## Appendix: The Abe correction to the Debye–Hückel free energy of the one-component plasma

**Conventions.** $N$ classical point charges of equal charge $q_e$ and mass $m$ move in a volume $V$ at density $n=N/V$ and temperature $T$, with $\beta=1/k_BT$. A uniform background of opposite charge makes the system neutral, and a medium of relative permittivity $\varepsilon$, independent of $T$ and $n$, fills the volume. The pair energy $v(r)$ defines the length $\ell$ through

$$\beta v(r)=\frac{\ell}{r},\qquad \ell=\frac{q_e^2}{4\pi\varepsilon_0\varepsilon k_BT}.$$

Further lengths are the sphere radius $a$, with $4\pi a^3n/3=1$, and the screening length $1/\kappa$, with $\kappa^2=4\pi n\ell$. The coupling parameters are $\Gamma=\ell/a$ and $\Lambda=\kappa\ell$. The excess free energy $F$ and excess internal energy $U$ are counted from the ideal gas, and $f=\beta F/N$, $u=\beta U/N$. Euler's constant is $\gamma_E$.

The starting point is the Mayer expansion in irreducible graphs. Each point carries a factor $n$ and is integrated over the volume, each graph is divided by its symmetry number, and the sum of all graphs with two or more points is $-\beta F$. An irreducible graph stays connected when any one of its points is removed. The Mayer function is expanded as

$$e^{-\beta v}-1=\sum_{j\ge1}\frac{(-\beta v)^j}{j!},$$

so that two points may be joined by $j$ parallel bonds $-\ell/r$. The background removes the Fourier component of $v$ at zero wavevector, and with it the graph of two points and a single bond.

### Problem 1. Parameters

Express $\Lambda$ by $\Gamma$, and express $n/\kappa^3$ by $\Lambda$.

**Solution.** From $n=3/(4\pi a^3)$ follows $\kappa^2a^2=4\pi n\ell a^2=3\ell/a=3\Gamma$. Therefore

$$\Lambda=(\kappa a)\,\frac{\ell}{a}=\sqrt3\,\Gamma^{3/2},\qquad \Lambda^2=3\Gamma^3 .$$

Dividing $\kappa^2=4\pi n\ell$ by $\kappa^3$ gives $1/\kappa=4\pi n\ell/\kappa^3$, hence

$$\frac{n}{\kappa^3}=\frac{1}{4\pi\Lambda}.$$

### Problem 2. The screened bond

A point that has two bonds in all is a link of a chain. Sum all chains between two fixed points.

**Solution.** The Fourier transform of the bare bond is $b(k)=-4\pi\ell/k^2$. A chain with $j$ inner points is a $j$-fold convolution and contributes $n^jb^{j+1}$. The geometric series converges for $k>\kappa$; its sum, continued analytically to smaller $k$, is

$$\frac{b}{1-nb}=-\frac{4\pi\ell}{k^2+\kappa^2}.$$

To return to real space, use

$$\int d^3r\,e^{i\mathbf k\cdot\mathbf r}\,\frac{e^{-\kappa r}}{r}=\frac{4\pi}{k}\int_0^\infty e^{-\kappa r}\sin(kr)\,dr=\frac{4\pi}{k^2+\kappa^2}.$$

The summed chain is thus a bond $-q(r)$ with

$$q(r)=\frac{\ell\,e^{-\kappa r}}{r}=\Lambda\,\frac{e^{-x}}{x},\qquad x=\kappa r .$$

The irreducible graphs now fall into two classes. In a ring every point has two bonds. In every other graph the links are absorbed into screened bonds, and each remaining point has at least three of them.

### Problem 3. Rings: the Debye–Hückel term

Sum the rings and find their part $f_1$ of $f$.

**Solution.** A ring of $j$ points has symmetry number $2j$. This includes $j=2$, where a factor 2 comes from exchanging the points and another from exchanging the two parallel bonds. With $nb=-\kappa^2/k^2$,

$$\frac{\beta F_1}{V}=-\sum_{j\ge2}\frac{1}{2j}\int\!\frac{d^3k}{(2\pi)^3}\left(-\frac{\kappa^2}{k^2}\right)^{j}
=\frac12\int\!\frac{d^3k}{(2\pi)^3}\left[\ln\!\left(1+\frac{\kappa^2}{k^2}\right)-\frac{\kappa^2}{k^2}\right],$$

where the logarithm again continues the series to $k<\kappa$. With $k=\kappa t$ the right side becomes $\kappa^3I/(4\pi^2)$, where

$$I=\int_0^\infty\left[t^2\ln\!\left(1+\frac1{t^2}\right)-1\right]dt .$$

To find $I$, put $A(y)=\int_0^\infty k^2[\ln(1+y/k^2)-y/k^2]\,dk$, so that $A(0)=0$ and $A(1)=I$. Differentiation gives

$$A'(y)=-\int_0^\infty\frac{y\,dk}{k^2+y}=-\frac{\pi}{2}\sqrt y ,$$

and integration from 0 to 1 gives $I=-\pi/3$. Hence $\beta F_1/V=-\kappa^3/(12\pi)$. Division by $n$ and the result of Problem 1 yield

$$f_1=-\frac{\kappa^3}{12\pi n}=-\frac{\Lambda}{3}.$$

### Problem 4. Two points joined by three or more screened bonds

Find the order in $\Lambda$ of the graphs outside the ring class, and write the sum of those with two points as one integral.

**Solution.** Take a graph with $p$ points and $B$ screened bonds, and let all separations be of order $1/\kappa$. Each bond is then of order $\Lambda$, and each of the $p-1$ free integrations brings $n/\kappa^3\sim1/\Lambda$. The contribution to $f$ scales as

$$\Lambda^{B-p+1},\qquad B\ge\frac{3p}{2}.$$

For $p=2$ the lowest power is $\Lambda^2$, reached with three bonds. For $p\ge3$ the exponent is an integer not below $p/2+1\ge5/2$, so it is at least 3.

If instead all points lie within a distance of order $\ell$, the bonds are of order one and each free integration brings $n\ell^3=\Lambda^2/(4\pi)$. The contribution then scales as $\Lambda^{2(p-1)}$. This is $\Lambda^2$ for $p=2$ and at least $\Lambda^4$ for $p\ge3$.

These two counts cover configurations with a single length scale. The premise of what follows is that graphs with $p\ge3$ outside the ring class are dropped.

For $p=2$ both regions contribute at order $\Lambda^2$, and at separations of order $\ell$ every number of parallel bonds matters equally in powers of $\Lambda$. The whole ladder must therefore be summed. A graph with $j$ parallel bonds has symmetry number $2\,j!$, so

$$f_2=-\frac n2\int d^3r\sum_{j\ge3}\frac{(-q)^j}{j!}
=-\frac n2\int d^3r\left[e^{-q}-1+q-\frac{q^2}{2}\right].$$

The term with two bonds is absent because it belongs to the rings. With $x=\kappa r$ and $4\pi n/\kappa^3=1/\Lambda$,

$$f_2=-\frac{J(\Lambda)}{2\Lambda},\qquad
J(\Lambda)=\int_0^\infty x^2\,g\!\left(\Lambda\frac{e^{-x}}{x}\right)dx,\qquad
g(q)=e^{-q}-1+q-\frac{q^2}{2}.$$

Near $x=0$ the term $-q^3/6$ alone would give $\int dx/x$, which diverges logarithmically. The full function $g$ grows as $-q^2/2$ for large $q$, and $J$ is finite.

### Problem 5. The logarithm and its constant

Find $J(\Lambda)$ for small $\Lambda$ through order $\Lambda^3$, including the constant beside the logarithm.

**Solution.** For $-3<\mathrm{Re}\,s<-2$ the Mellin transform of $g$ is $\int_0^\infty q^{s-1}g(q)\,dq=\Gamma(s)$, where $\Gamma(\cdot)$ with a complex argument denotes the gamma function. Inversion gives

$$g(q)=\frac{1}{2\pi i}\int\Gamma(s)\,q^{-s}\,ds$$

along a vertical line in that strip. Insert $q=\Lambda e^{-x}/x$ and integrate over $x$ first:

$$\int_0^\infty x^{2+s}e^{sx}\,dx=\Gamma(s+3)\,(-s)^{-(s+3)} .$$

The result is

$$J(\Lambda)=\frac{1}{2\pi i}\int\Gamma(s)\,\Gamma(s+3)\,(-s)^{-(s+3)}\,\Lambda^{-s}\,ds .$$

The integrand decays exponentially for $|\mathrm{Im}\,s|\to\infty$, so the line may be moved to $\mathrm{Re}\,s=-9/2$. This leaves a remainder of order $\Lambda^{9/2}$ and adds the residues at $s=-3$ and $s=-4$. Both are double poles.

At $s=-3+z$ the recursion of the gamma function gives

$$z\,\Gamma(z-3)=\frac{\Gamma(1+z)}{(z-1)(z-2)(z-3)},\qquad z\,\Gamma(z)=\Gamma(1+z).$$

The residue is the derivative at $z=0$ of

$$H(z)=\frac{\Gamma(1+z)^2}{(z-1)(z-2)(z-3)}\,(3-z)^{-z}\,\Lambda^{3-z}.$$

Here $H(0)=-\Lambda^3/6$, and the logarithmic derivative at $z=0$ is the sum of three parts:

- $-2\gamma_E$ from $\Gamma(1+z)^2$;
- $1+\tfrac12+\tfrac13=\tfrac{11}{6}$ from the denominator;
- $-\ln3-\ln\Lambda$ from the two powers.

The product of $H(0)$ and this sum is

$$H'(0)=\frac{\Lambda^3}{6}\left[\ln(3\Lambda)+2\gamma_E-\frac{11}{6}\right].$$

The same procedure at $s=-4$ gives

$$\frac{\Lambda^4}{6}\left[\ln(4\Lambda)+2\gamma_E-\frac{17}{6}\right].$$

This enters $f$ at order $\Lambda^3\ln\Lambda$, beyond the order retained. Therefore

$$f_2=-\frac{\Lambda^2}{12}\left[\ln(3\Lambda)+2\gamma_E-\frac{11}{6}\right]+O(\Lambda^3\ln\Lambda).$$

### Problem 6. Free energy, internal energy and pressure

Write $f=f_1+f_2$ in terms of $\Gamma$, and derive $u$ and the pressure $P$.

**Solution.** From $\Lambda=\sqrt3\,\Gamma^{3/2}$ follows $\ln(3\Lambda)=\tfrac32\ln(3\Gamma)$, because $3\sqrt3=3^{3/2}$. With $\Lambda^2/12=\Gamma^3/4$,

$$\boxed{\,f=-\frac{\Gamma^{3/2}}{\sqrt3}-\Gamma^3\left[\frac38\ln(3\Gamma)+\frac{\gamma_E}{2}-\frac{11}{24}\right]\,}$$

At fixed $n$ and $\varepsilon$ the parameter $\Gamma$ is proportional to $\beta$, so $U=\partial(\beta F)/\partial\beta$ becomes $u=\Gamma\,df/d\Gamma$. The factor $\Gamma^3$ contributes three times the bracket, and the logarithm contributes a further $\tfrac38$. Within the factor 3 this adds $\tfrac18$ to the constant, and $-\tfrac{11}{24}+\tfrac18=-\tfrac13$:

$$\boxed{\,u=-\frac{\sqrt3}{2}\Gamma^{3/2}-3\Gamma^3\left[\frac38\ln(3\Gamma)+\frac{\gamma_E}{2}-\frac13\right]\,}$$

The first term of each formula is the Debye–Hückel result and the second is the Abe correction. At fixed $T$ the parameter $\Gamma$ is proportional to $n^{1/3}$. The excess pressure is therefore

$$\frac{\beta P}{n}-1=n\frac{\partial f}{\partial n}=\frac u3 .$$

### Problem 7. Heavy holes in lightly doped p-type germanium

Holes of density 10¹⁴ cm⁻³ are held at 77 K. Evaluate the Debye–Hückel and Abe terms for a model in which all holes are heavy holes with an isotropic parabolic band, and the ionised acceptors are replaced by a uniform background.

**Solution.** The static dielectric constant is $\varepsilon=$ 16.2 (compiled value, Ioffe Institute, 300 K). The model assumes that it also holds at the temperature of the problem. The lengths and couplings are:

| Quantity | Value |
|---|---|
| $\ell$ | 13.4 nm |
| $a$ | 134 nm |
| $1/\kappa$ | 244 nm |
| $\Gamma$ | 0.100 |
| $\Lambda$ | 0.0550 |

The formulas of Problem 6 then give:

| Term | $f$ | $u$ |
|---|---|---|
| Debye–Hückel | −0.0183 | −0.0275 |
| Abe | 6.25 × 10⁻⁴ | 0.00150 |
| Sum | −0.0177 | −0.0260 |

Both brackets are negative at this coupling, so the Abe terms are positive and reduce the magnitude of the binding. The reduction is 3.41 % of the Debye–Hückel free energy and 5.45 % of the Debye–Hückel internal energy. Per hole, the excess free energy is −0.117 meV and the excess internal energy is −0.172 meV. The pressure is lowered by 0.866 % of its ideal value.

Numerical integration of $-J/(2\Lambda)$ at the same $\Lambda$ gives 6.71 × 10⁻⁴, against 6.25 × 10⁻⁴ from the expansion. Adding the contribution of the pole at $s=-4$, which is 4.42 × 10⁻⁵, reproduces the integral to better than 1/100. The dropped graphs with three or more points can contribute at this same order $\Lambda^3$, so the retained result is the sum in the table.

The plot below shows the two-point contribution as $f_2/\Lambda^2$ against $\Lambda$ on a logarithmic scale, on which the Abe term is a straight line; the vertical line marks the holes of this problem. The full integral $-J/(2\Lambda)$, divided by $\Lambda^2$, rises away from this line as $\Lambda$ grows, and the pole at $s=-4$ accounts for most of the difference over the range shown.

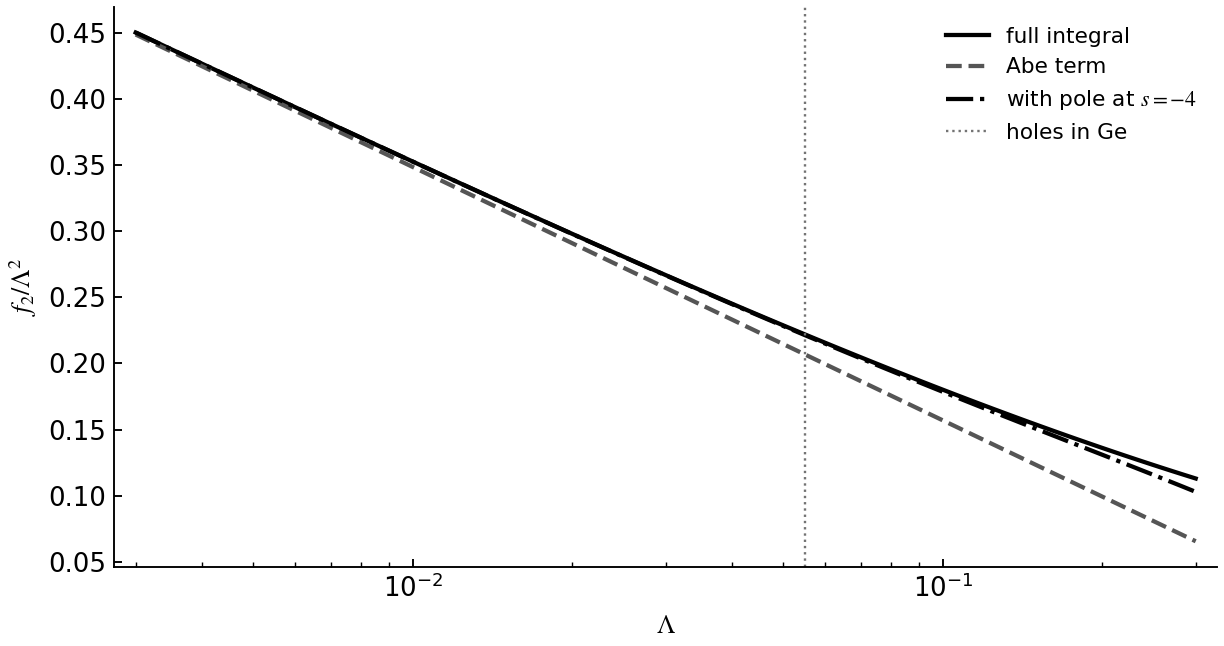

### Problem 8. The classical premise for the holes

For the model of Problem 7, compare the leading quantum term of the free energy with the Abe term, and find the largest occupation of a hole state.

**Solution.** The heavy-hole mass is assumed to be 0.3 free-electron masses. For distinguishable particles in a potential energy $W$, the Wigner–Kirkwood expansion gives the leading quantum term

$$f_q=\frac{\hbar^2\beta^2}{24\,m}\left\langle\nabla_1^2W\right\rangle ,$$

where $\nabla_1$ acts on the position of one particle. The repulsion between holes has zero Laplacian except at coincidence, where the Boltzmann factor $e^{-\ell/r}$ vanishes. The background contributes $\beta\nabla_1^2W=4\pi n\ell=\kappa^2$. Hence

$$f_q=\frac{\kappa^2}{24}\,\frac{\hbar^2}{m k_BT}.$$

For the holes this is 2.68 × 10⁻⁵, or 4.30 % of the Abe term $f_2$. The leading quantum term is thus less than 1/10 of the correction computed above.

With two spin states and the thermal wavelength $\lambda=h/\sqrt{2\pi mk_BT}$, the ideal Boltzmann distribution has its largest occupation at zero momentum, where it equals $n\lambda^3/2$. Its value here is 1.87 × 10⁻⁴, which is below 1/100. Boltzmann statistics is therefore consistent with the density, temperature and mass of the model.